# Which Fermi level was panel (b) run at?

Two-subband model of electrons in a flat-bottomed well, with linear screening at zero temperature. I forgot to write the Fermi level on panel (b).

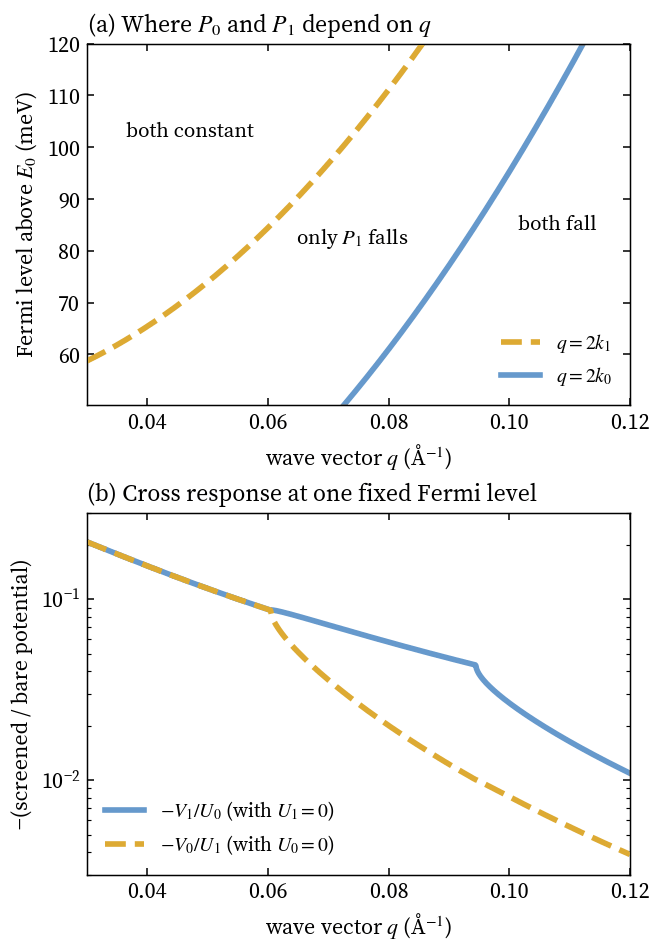

The solid blue curve in (b) has a sharp corner near $q = 0.094$ Å⁻¹. My guess is that this is $q = 2k_0$, where $k_0$ is the Fermi wave vector of the lower subband. Beyond it, that subband's polarizability $P_0$ starts to fall.

Quick sum, with effective mass $0.1\,m_e$ and $\hbar^2/m_e = 7.62$ eV Å²:

$$E_F - E_0 = \frac{7.62 \times 0.047^2}{2 \times 0.1} \approx 0.084\ \text{eV}$$

Here $E_0$ is the lower subband's edge.

Test: the upper subband must give the same level. Its mark should be the place where the two curves in (b) separate. I go straight up from there to the dashed line in (a) and read across: the same height, as closely as I can read it. So both features belong to one Fermi level.

Also worth keeping: the ratio blue/yellow in (b) is just $P_0/P_1$. Left of the split the curves coincide, though the lower subband holds more electrons. In two dimensions, then, polarizability doesn't count electrons until $q$ passes $2k_n$.